Debye temperature and absolute recoil-free fraction from relative Mössbauer areas

QUESTION

I have a thin β-Sn film, made of ¹¹⁹Sn throughout, as the absorber for the 23.9 keV line of ¹¹⁹Sn. The source stays at a fixed temperature and the film is measured at five temperatures. These are the areas A of the absorption line, each divided by the off-resonance count rate. The numbers are made up for this exercise and rounded as data are:

T (K)     A (arbitrary units)
80        3.26
120       2.24
160       1.56
200       1.07
240       0.725

Each area has an independent relative standard error of 1 %. I know neither the source's recoil-free fraction nor the number of tin nuclei per unit area, so the scale of A is unknown.

Can I still get the Debye temperature Θ and the absolute recoil-free fraction f? And how do errors in the areas, the temperatures and the "thin absorber" assumption reach the result?

ANSWER

Yes. The unknown scale multiplies all five areas alike, while f depends on temperature in a way fixed by Θ. So choose Θ such that A/f shows no trend with temperature. The remaining constant is the scale, and f then follows on an absolute scale.

Premises: the film is treated as an isotropic, monatomic, harmonic Debye crystal with atomic mass M = 119 amu and one Θ for all temperatures. The absorption line is a single Lorentzian of temperature-independent width. Logarithms are natural, and errors are standard errors.

1. What the area measures

Let p be the optical thickness that the film would have at resonance if f were 1. The actual resonant thickness is p f. Let x be the detuning in half-widths Γ/2, and f_s the recoil-free fraction of the source. Sweeping the source across the line and integrating removes the shape of the source line, because a convolution with a normalised function preserves area. What remains is

A = f_s (Γ/2) ∫ [1 − exp(−p f/(1 + x²))] dx, from −∞ to ∞.

Expand the exponential. The integral of 1/(1 + x²) is π and that of 1/(1 + x²)² is π/2, so

A = C f [1 − p f/4 + …], with C = π f_s Γ p/2.

For the first pass I keep A = C f. The term in p returns in section 7 as an error. Any other temperature-independent factor in the areas is absorbed by C.

2. The recoil-free fraction

Let k = E/ħc be the photon's wave number and u the displacement of the nucleus, with component x along the photon's direction from here on. The lattice part of the absorption spectrum is the Fourier transform of ⟨exp(−ikx(0)) exp(ikx(t))⟩. The unshifted sharp line comes from the part that survives as t → ∞. In an infinite three-dimensional Debye crystal the correlation ⟨x(0)x(t)⟩ dies out, so the average factorises:

f = |⟨exp(i k·u)⟩|².

In a harmonic crystal x is a sum of oscillator coordinates, each with a Gaussian thermal distribution. Hence x is Gaussian too, ⟨exp(ikx)⟩ = exp(−k²⟨x²⟩/2), and

f = exp(−k²⟨x²⟩).

A mode of frequency ω contributes (ħ/2Mω) coth(ħω/2k_BT) to ⟨x²⟩, weighted by the normalised Debye density 3ω²/ω_D³ with ħω_D = k_BΘ. Write coth(y/2) = 1 + 2/(e^y − 1) with y = ħω/k_BT and integrate:

⟨x²⟩ = (3ħ²/Mk_BΘ) [1/4 + (T/Θ)² J(Θ/T)],
J(z) = ∫₀^z y/(e^y − 1) dy.

The free-nucleus recoil energy is E_R = E²/2Mc² = ħ²k²/2M. Define the recoil temperature r = E_R/k_B. Then L = −ln f is

L(T,Θ) = (6r/Θ) [1/4 + (T/Θ)² J(Θ/T)].

Here E_R = 2.58 meV and r = 29.90 K. At T = 0 the second term vanishes and f(0) = exp(−3r/2Θ).

For evaluation, expand 1/(e^y − 1) in powers of e^(−y) and integrate from z to ∞. Subtracting this from the full integral π²/6 gives

J(z) = π²/6 + z ln(1 − e^(−z)) − Li₂(e^(−z)),

where Li₂(s) is the sum of sⁿ/n² over n ≥ 1.

3. A straight line for a first estimate

For Θ < 2πT the integrand can be expanded: y/(e^y − 1) = 1 − y/2 + y²/12 − y⁴/720 + …. Integrating, the 1/4 in the bracket cancels, and

L = 6rT/Θ² + r/(6T) − rΘ²/(600T³) + ….

The second term contains no Θ. It can therefore be moved to the side of the data before anything is fitted:

ln A + r/(6T) ≈ ln C − S T, S = 6r/Θ².

Let T̄ be the mean of the five temperatures, d_i = T_i − T̄, and D = Σd_i². The least-squares slope gives

S = −Σ d_i [ln A_i + r/(6T_i)] / D = 0.00961 K⁻¹,

and so Θ ≈ √(6r/S) = 136.61 K.

The slope also has a meaning beyond the Debye density. With coth z = 1/z + z/3 − …, a mode contributes k_BT/(Mω²) + ħ²/(12Mk_BT) to ⟨x²⟩. The first part averages ω⁻² over the spectrum, and the second is the same for every mode. For the Debye density the average of ω⁻² is 3/ω_D². Thus, to this order, the Θ found here is a label for the mean of ω⁻² in an isotropic, monatomic harmonic crystal.

4. The estimate with the full function

To avoid truncating the series, impose the no-trend condition on the full L:

Σ d_i [ln A_i + L(T_i,Θ)] = 0.

This is one equation for one unknown. Its root is

Θ = 136.68 K.

The straight line came out lower by 0.067 K. The cause is the term −rΘ²/(600T³), whose size at 80 K is 0.0018: it raises ln A at the cold end and steepens the line.

The scale follows from the mean:

ln C = (1/5) Σ [ln A_i + L(T_i,Θ)], so C = 7.45 in the units of A.

As a check on the fit, take the residuals e_i = ln A_i + L_i − ln C and form χ² = Σ e_i²/σ², with σ = 0.01. This gives χ² = 1.3. By the series above, ∂L/∂Θ is linear in T apart from terms beginning with −rΘ/(300T³). To that order the estimate is a two-parameter least-squares fit, for which the expected χ² is 5 − 2 = 3. The value found is below that, so the scatter gives no reason to reject the model.

5. How errors in the areas reach Θ

Let δ_i be a small relative error in A_i, that is, an error in ln A_i. Write L′ = ∂L/∂Θ. Varying the no-trend condition gives

Σ d_i (δ_i + L′_i δΘ) = 0,

δΘ = Σ d_i δ_i / K, K = −Σ d_i L′_i.

Differentiating L, and using J itself to eliminate the integral, gives

L′ = −(3/Θ) [L − (r/Θ) coth(Θ/2T)].

For high T this becomes −12rT/Θ³, as it must from L ≈ 6rT/Θ². For the present data K = 2.25.

The formula shows what each point does. An area at 80 K that is 1 % too large lowers Θ by 0.36 K. The same relative error at 240 K raises Θ by the same amount. The middle point has d = 0 and no weight in Θ: removing it leaves T̄ and the root unchanged.

For independent errors with equal σ, the variances add:

σ_Θ = σ√D/K = 0.56 K.

A common relative error of all areas gives δΘ = 0, because Σd_i = 0. This is why the unknown scale does no harm.

6. How errors reach C and f

Let a bar denote the mean over the five points. Varying the equation for ln C gives

δ ln C = δ̄ + L̄′ δΘ.

The two parts are uncorrelated, since the covariance of δ̄ and δΘ is (σ²/5) Σd_i / K = 0. Therefore

σ²(ln C) = σ²/5 + (L̄′σ_Θ)²,

which makes the relative error of C equal to 1.3 %. The correlation coefficient of ln C and Θ is L̄′σ_Θ/σ(ln C) = −0.94. A fit with too high a Θ thus tends to have too low a C.

The recoil-free fraction computed from the fitted Θ has

σ_f = f |L′(T)| σ_Θ.

The root-mean-square displacement along the photon direction is √L/k. The results are:

T (K)     f           σ_f          √⟨x²⟩ (Å)
80        0.437       0.0028       0.0752
120       0.303       0.0029       0.0902
160       0.209       0.0026       0.1034
200       0.143       0.0023       0.1152
240       0.098       0.0019       0.1259

Extrapolated to T = 0 with the Debye density, f(0) = exp(−3r/2Θ) = 0.720. Its error is f(0)(3r/2Θ²)σ_Θ = 0.0010. This extrapolation uses the mean of 1/ω, whereas the high-temperature slope uses the mean of 1/ω². The Debye density is what ties the two together.

Temperature T is varied in the plot of f, with Θ = 136.7 K and r = 29.90 K held fixed; the points are the measured areas divided by the fitted C = 7.45. They follow the curve, which flattens below the measured range and approaches f(0) = 0.720.

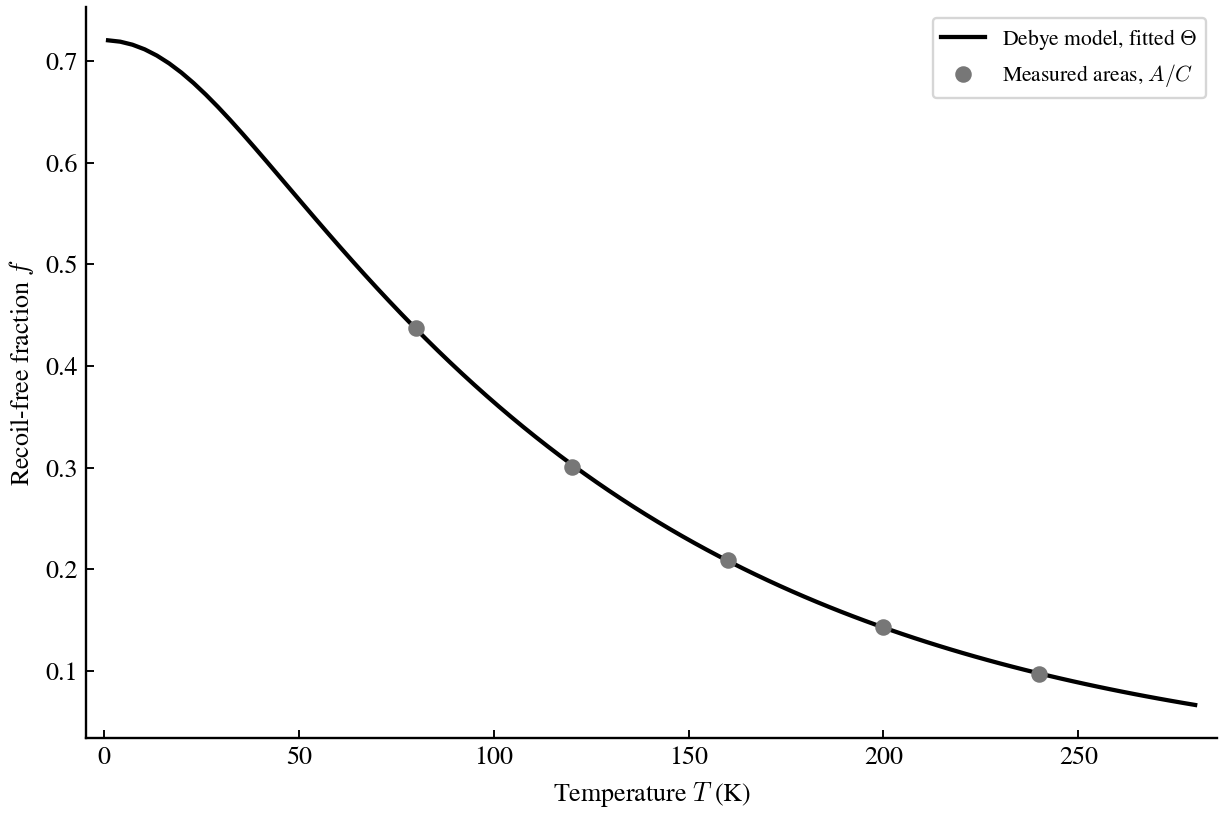

7. Errors that repeated counting does not remove

The same formula for δΘ handles systematic errors. One needs the δ_i that each of them produces.

(a) Finite thickness. From section 1, the area is changed by the factor 1 − p f/4 to first order in p. Thus δ_i = −p f_i/4, and

δΘ = −(p/4) Σ d_i f_i / K.

The sum is negative because f falls as T rises, so a finite thickness makes Θ come out too high. The bias equals the statistical error σ_Θ when

p = 4σ√D / |Σ d_i f_i| = 0.15.

If p is known, subtract δΘ from the fitted Θ. If p is merely bounded, this expression turns the bound into a limit on the bias.

(b) A constant thermometer offset. Suppose the true temperatures are T_i + ΔT. Then δ_i = −(∂L/∂T)_i ΔT. The product ΘL depends on T/Θ alone, which connects the two derivatives:

∂L/∂T = −(L + ΘL′)/T.

To leading order ∂L/∂T is the constant 6r/Θ², and a constant δ_i drops out of δΘ. For an assumed offset ΔT = 1 K, the full expression gives a fitted Θ too low by 0.026 K. The scale C is less protected: it comes out too low by 0.87 %.

(c) A thermometer scale error. Suppose the true temperatures are (1 + ε)T_i. Then δ_i = ε(L_i + ΘL′_i), and

δΘ = ε (Σ d_i L_i/K − Θ).

With L ≈ 6rT/Θ² the sum gives Θ/2, so δΘ ≈ −εΘ/2. For an assumed ε = 0.01, the full expression gives a fitted Θ too low by 0.70 K. That is larger than the statistical error σ_Θ.

8. Result

For these made-up areas, the model gives

Θ = 136.7 ± 0.6 K,
C = 7.45 ± 0.1 in the units of A,
f(80 K) = 0.437 ± 0.003.

The quoted errors are statistical. The thickness and thermometer terms of section 7 have to be added for the p, ΔT and ε of the actual measurement.